Dear colleague,

A heat pulse of areal energy Q, put at the surface of your 500 nm resist film, gives a surface temperature that is a sum over thermal images of the pulse in the film–substrate interface. Below I derive this sum twice, by a Laplace transform and by an expansion in thermal modes. I then list what each route assumes and apply the sum to a model of your 1 keV exposure.

THE PROBLEM AND THE RESULT

Let z be the depth below the surface. Material 1, the film, fills 0 < z < h. Material 2, the substrate, fills z > h. Each material j has a constant thermal conductivity Kⱼ and a constant heat capacity per volume Cⱼ. From these I form

  diffusivity κⱼ = Kⱼ/Cⱼ,  effusivity bⱼ = √(Kⱼ Cⱼ).

Two identities follow and will be used often: Kⱼ/√κⱼ = bⱼ and Cⱼ√κⱼ = bⱼ.

T(z,t) is the temperature rise above the uniform initial temperature. It depends on depth and time alone, because the exposure is taken as laterally uniform. It obeys

  Cⱼ ∂T/∂t = Kⱼ ∂²T/∂z².

At z = h both T and the heat flux −K ∂T/∂z are continuous. The energy Q enters at z = 0 at the instant t = 0, and no heat leaves through the surface afterwards. With

  G = (b₁ − b₂)/(b₁ + b₂)

the surface temperature rise for t > 0 is

  T(0,t) = Q/(b₁√(πt)) · S,
  S = 1 + 2 Σ Gⁿ exp(−n²h²/(κ₁t)),  n = 1, 2, 3, …  (1)

Since b₁ and b₂ are positive and finite, |G| < 1 and the sum converges.

FIRST DERIVATION: LAPLACE TRANSFORM

Step 1. Transform the heat equation.

For s > 0 define θ(z,s) = ∫₀^∞ e^(−st) T(z,t) dt. At every depth z > 0 the initial rise is zero, so the heat equation becomes

  ∂²θ/∂z² = qⱼ² θ,  qⱼ = √(s/κⱼ).

The solutions are

  film:  θ = A e^(−q₁z) + B e^(q₁z)
  substrate:  θ = D e^(−q₂(z−h)).

The growing exponential is absent from the substrate because the temperature must stay bounded at great depth.

Step 2. Apply the interface conditions.

The factor Kⱼqⱼ in each flux equals bⱼ√s. With x = q₁h, continuity of temperature and of flux at z = h reads

  A e^(−x) + B e^x = D
  b₁(A e^(−x) − B e^x) = b₂ D.

Eliminating D gives (b₁ + b₂) B e^x = (b₁ − b₂) A e^(−x), hence

  B = G A e^(−2x).

Thus G is the reflection coefficient of the interface for the transformed temperature.

Step 3. Apply the pulse.

The pulse is a flux Q δ(t) into the film. Its transform is Q, so the condition at z = 0 is

  b₁√s (A − B) = Q.

The surface value is A + B. Inserting B from Step 2,

  θ(0,s) = Q/(b₁√s) · (1 + G e^(−2x))/(1 − G e^(−2x)).  (2)

Step 4. Expand in round trips.

For |y| < 1 the geometric series gives (1 + y)/(1 − y) = 1 + 2 Σ yⁿ. Here y = G e^(−2x), and |y| < 1 because |G| < 1 and x > 0. Therefore

  θ(0,s) = Q/(b₁√s) · [1 + 2 Σ Gⁿ e^(−2nh√(s/κ₁))].  (3)

The nth term carries n reflections and the decay over a path 2nh.

Step 5. Find the function of time behind each term.

Consider, for a ≥ 0,

  J(a) = ∫₀^∞ e^(−st) e^(−a²/(4t)) /√(πt) dt.

With t = w² this becomes

  J(a) = (2/√π) ∫₀^∞ exp(−s w² − a²/(4w²)) dw.

At a = 0 the Gaussian integral gives J(0) = 1/√s. For a > 0, differentiation gives

  dJ/da = −(2/√π) ∫₀^∞ a/(2w²) · exp(−s w² − a²/(4w²)) dw.

Now substitute w = a/(2√s v). The two terms in the exponent change places, and (a/(2w²)) dw becomes √s dv once the reversed limits are put in order. So dJ/da = −√s J, and

  J(a) = e^(−a√s)/√s.

Step 6. Collect the terms.

In (3) the nth term has a = 2nh/√κ₁, for which a²/(4t) = n²h²/(κ₁t). Each term of (3) is therefore the transform of the corresponding term of (1). Sum and integral may be exchanged because the sum of the integrals of the absolute values is finite: it is bounded by a geometric series in |G|. The right side of (1) thus has the transform θ(0,s). Two functions continuous for t > 0 with the same Laplace transform are equal, by Lerch's theorem. This proves (1).

The name "image" can be read off. In an unbounded medium of material 1, a plane source of areal energy E at distance d gives the rise E/(2b₁√(πt)) · exp(−d²/(4κ₁t)). Sources of energy 2Q G^|n| at the positions 2nh, for all integers n, add up to (1) at z = 0.

SECOND DERIVATION: THERMAL MODES

This route uses no transform in time. Give the substrate a finite thickness L, insulate its base at z = h + L, and let L grow at the end.

Step 1. Find the modes.

A mode φ(z) decays as exp(−κ₁k²t). In the film, the insulated surface requires φ = cos kz, up to a factor. In the substrate the same decay rate requires the wave number pk, with p = √(κ₁/κ₂). There write

  φ = R cos(pk(z − h) + δ).

Continuity of temperature and of flux at z = h gives

  R cos δ = cos kh,  R sin δ = (b₁/b₂) sin kh,

because K₁k/(K₂pk) = b₁/b₂. Squaring and adding,

  R² = cos² kh + (b₁/b₂)² sin² kh.

The insulated base requires the total phase to be a multiple of π:

  ν(k) = pkL + δ(k) = mπ,  m = 0, 1, 2, …

Take δ as the continuous branch with δ(0) = 0. From tan δ = (b₁/b₂) tan kh one finds δ′(k) = (b₁/b₂) h/R², so that

  ν′(k) = pL + (b₁/b₂) h/R².

This is positive, and each m has one root kₘ.

Step 2. Normalise the modes.

Modes with different m are orthogonal with the weight C(z). For m ≥ 1 the norm N = ∫ C φ² dz is

  N = C₁[h/2 + sin(2kh)/(4k)] + C₂R²[L/2 + (sin(2ν) − sin(2δ))/(4pk)].

The mode condition makes sin 2ν zero. Next, R² sin 2δ = (b₁/b₂) sin 2kh, and C₂b₁/(p b₂) = C₁, so the two remaining sine terms cancel. With C₁ = b₁/√κ₁ and C₂ = p b₂/√κ₁ the rest is

  N = (b₂/(2√κ₁)) · [pR²L + (b₁/b₂)h] = (b₂/(2√κ₁)) · R² ν′(k).  (4)

The norm thus contains the derivative of the phase that sets the spacing of the modes. For m = 0 the mode is constant and N₀ = C₁h + C₂L.

Step 3. Expand the pulse.

Spread Q evenly over 0 < z < ε and let ε → 0. The coefficient of each mode tends to Q φ(0)/N = Q/N. At the surface φ = 1 again, so

  T(0,t) = Q/N₀ + Σ (Q/Nₘ) exp(−κ₁kₘ²t),  m = 1, 2, 3, …

Step 4. Let the substrate become deep.

As L → ∞ the term Q/N₀ vanishes. Neighbouring roots differ by Δk, and the mean value theorem gives ν′(k*) Δk = π at some k* between them. The part of ν′ that varies with k lies between h·b₁/b₂ and h·b₂/b₁, while pL grows without limit. Hence 1/ν′(kₘ) can be replaced by Δk/π, with a relative error that tends to zero uniformly in k. The sum becomes an integral, and its Gaussian factor controls the tail:

  T(0,t) = (2Q√κ₁/(πb₁)) ∫₀^∞ P(kh) exp(−κ₁k²t) dk,  (5)

  P(x) = b₁b₂/(b₂² cos² x + b₁² sin² x).

Step 5. Write P as a cosine series.

Put y = G e^(2ix) in the geometric series 1 + 2 Σ yⁿ = (1 + y)/(1 − y) and take the real part:

  1 + 2 Σ Gⁿ cos 2nx = (1 − G²)/(1 − 2G cos 2x + G²).

With the definition of G,

  1 − G² = 4b₁b₂/(b₁ + b₂)²,
  1 − 2G cos 2x + G² = 4(b₂² cos² x + b₁² sin² x)/(b₁ + b₂)².

The quotient is P(x). So P(x) = 1 + 2 Σ Gⁿ cos 2nx, and the series converges uniformly because |G| < 1.

Step 6. Integrate term by term.

Let I(c) = ∫₀^∞ exp(−κ₁tk²) cos(ck) dk. Differentiating with respect to c and integrating by parts gives dI/dc = −c I/(2κ₁t). With I(0) = ½√(π/(κ₁t)),

  I(c) = ½√(π/(κ₁t)) · exp(−c²/(4κ₁t)).

Set c = 2nh in the nth term of (5). The exponent becomes −n²h²/(κ₁t), and the common factor becomes

  (2Q√κ₁/(πb₁)) · ½√(π/(κ₁t)) = Q/(b₁√(πt)).

This is (1) again.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

– The heat flow is one-dimensional and linear, with constant K and C in each material.
– The two materials are in perfect thermal contact.
– The surface loses no heat after the pulse.
– The pulse is instantaneous and sits at z = 0.
– Both effusivities are positive and finite.

The first route assumes in addition that the substrate is semi-infinite from the start, that the temperature stays bounded at depth, that its Laplace transform exists for s > 0, and that T(0,t) is continuous for t > 0. It needs neither orthogonality nor completeness of modes.

The second route assumes that the modes of the finite stack are complete, which the Sturm–Liouville theorem supplies for positive, piecewise constant K and C. It defines the semi-infinite substrate as the limit L → ∞ at fixed t. It needs no uniqueness theorem for transforms.

The role of the contact premise can be seen in the first route. Let the interface have a thermal resistance ρ, meaning a temperature step of ρ times the flux. The film then sees b₂/(1 + ρb₂√s) in place of b₂. The reflection coefficient now depends on s, and Step 5 of that route no longer inverts the terms. A constant G therefore belongs to ρ = 0.

The depth premise can be relaxed in the second route. If the pulse sits at a depth a inside the film, the coefficient of each mode gains the factor cos ka. Using 2 cos ka cos 2nhk = cos(2nh − a)k + cos(2nh + a)k, Step 6 replaces S by

  Sₐ = exp(−a²/(4κ₁t)) + Σ Gⁿ {exp[−(2nh − a)²/(4κ₁t)] + exp[−(2nh + a)²/(4κ₁t)]}.  (6)

At a = 0 this returns S.

TWO LIMITS AND A BRACKET

At short times, κ₁t ≪ h², every exponential in (1) tends to zero and T tends to Q/(b₁√(πt)). This is the rise of an infinitely thick film.

At long times every exponential tends to 1. The sum tends to (1 + G)/(1 − G) = b₁/b₂, and T approaches Q/(b₂√(πt)). The film has dropped out of the leading term.

The mode integral gives the next term. Put u = κ₁t/h². Then (5) says that S is the average of P(x) over x > 0 with the normalised weight 2√(u/π) exp(−ux²). For large u the weight gathers near x = 0, where

  P(x) = (b₁/b₂)[1 + (1 − b₁²/b₂²)x² + O(x⁴)].

The mean of x² is 1/(2u), so

  T(0,t) = Q/(b₂√(πt)) · [1 + (1 − b₁²/b₂²) h²/(2κ₁t) + O(u⁻²)].  (7)

The same average brackets the answer. P lies between b₁/b₂ and b₂/b₁, so S cannot pass b₁/b₂. If b₂ > b₁, then G is negative and the terms of the sum in (1) alternate in sign with falling size, beginning with a negative one. The sum is then negative and S < 1. If b₂ < b₁, all terms are positive and S > 1. For unequal effusivities the surface temperature therefore lies between the curves of the two bulk materials.

A MODEL OF YOUR EXPOSURE

I represent the PMMA film and the fused silica by a model film and a model substrate with assumed constants, so the numbers below are the model's:

  film: h = 500 nm, K₁ = 0.2 W/(m K) (assumed), C₁ = 1.7 × 10⁶ J/(m³ K) (assumed)
  substrate: K₂ = 1.4 W/(m K) (assumed), C₂ = 1.6 × 10⁶ J/(m³ K) (assumed)

These give b₁/b₂ = 0.390, G = −0.439 and h²/κ₁ = 2125 ns. The negative G means that each odd image is a heat sink.

Let the beam energy be 1 keV and the pulse charge per area 0.01 C/m². I assume that a fraction 0.8 of the beam energy becomes heat in the film. The areal energy is this fraction times the charge per area times the beam energy per unit charge, which gives Q = 8 J/m².

In the following lines, "thick film" means Q/(b₁√(πt)), and T is the full result (1), summed to n = 20.

  t = 200 ns: thick film 17.3 K, S = 1.00, T = 17.3 K
  t = 1000 ns: thick film 7.74 K, S = 0.895, T = 6.93 K
  t = 5000 ns: thick film 3.46 K, S = 0.493, T = 1.70 K
  t = 20000 ns: thick film 1.73 K, S = 0.409, T = 0.707 K

At the last of these times, (7) without its O(u⁻²) remainder gives 0.705 K.

The depth premise can be tested at the first of these times. Put the whole pulse at an assumed depth a = 30 nm instead of at the surface. By (6), the surface rise at 200 ns is then lower by 0.95 percent.

For a measured cooling curve, plot T√t against time. By (1) it starts at Q/(b₁√π) and ends at Q/(b₂√π). Under the shared premises, the ratio of the end level to the starting level is b₁/b₂, and Q cancels from it. With this ratio known, G is known too, and the time scale of the passage between the two levels gives h²/κ₁.

S, which is T√t divided by its starting level Q/(b₁√π), is plotted against time for the model film of h = 500 nm on the model substrate, with the constants listed above. It leaves the thick-film level 1 and falls towards b₁/b₂ = 0.390. About half of the fall is complete at t = h²/κ₁ = 2125 ns.

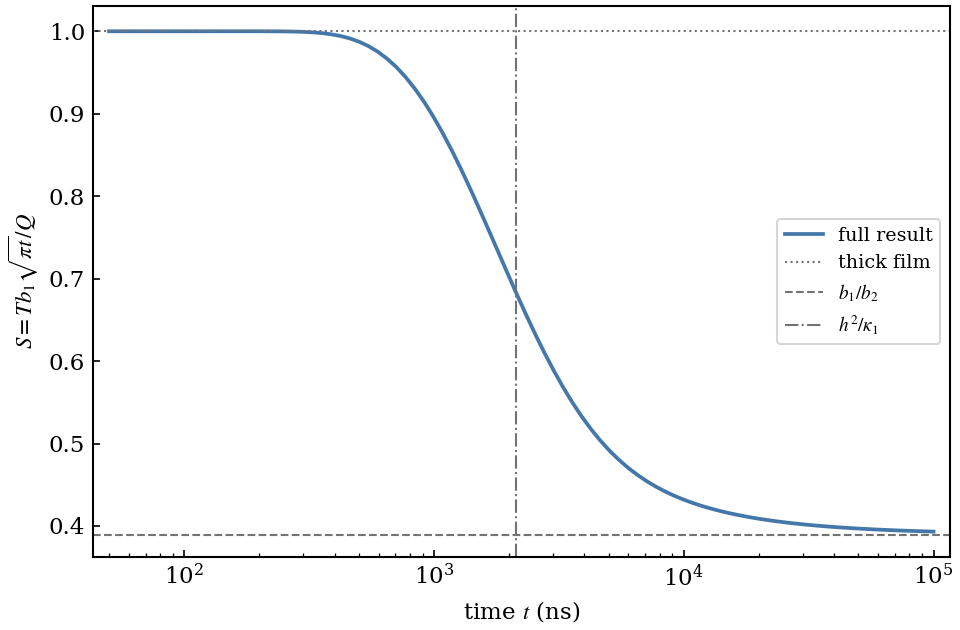

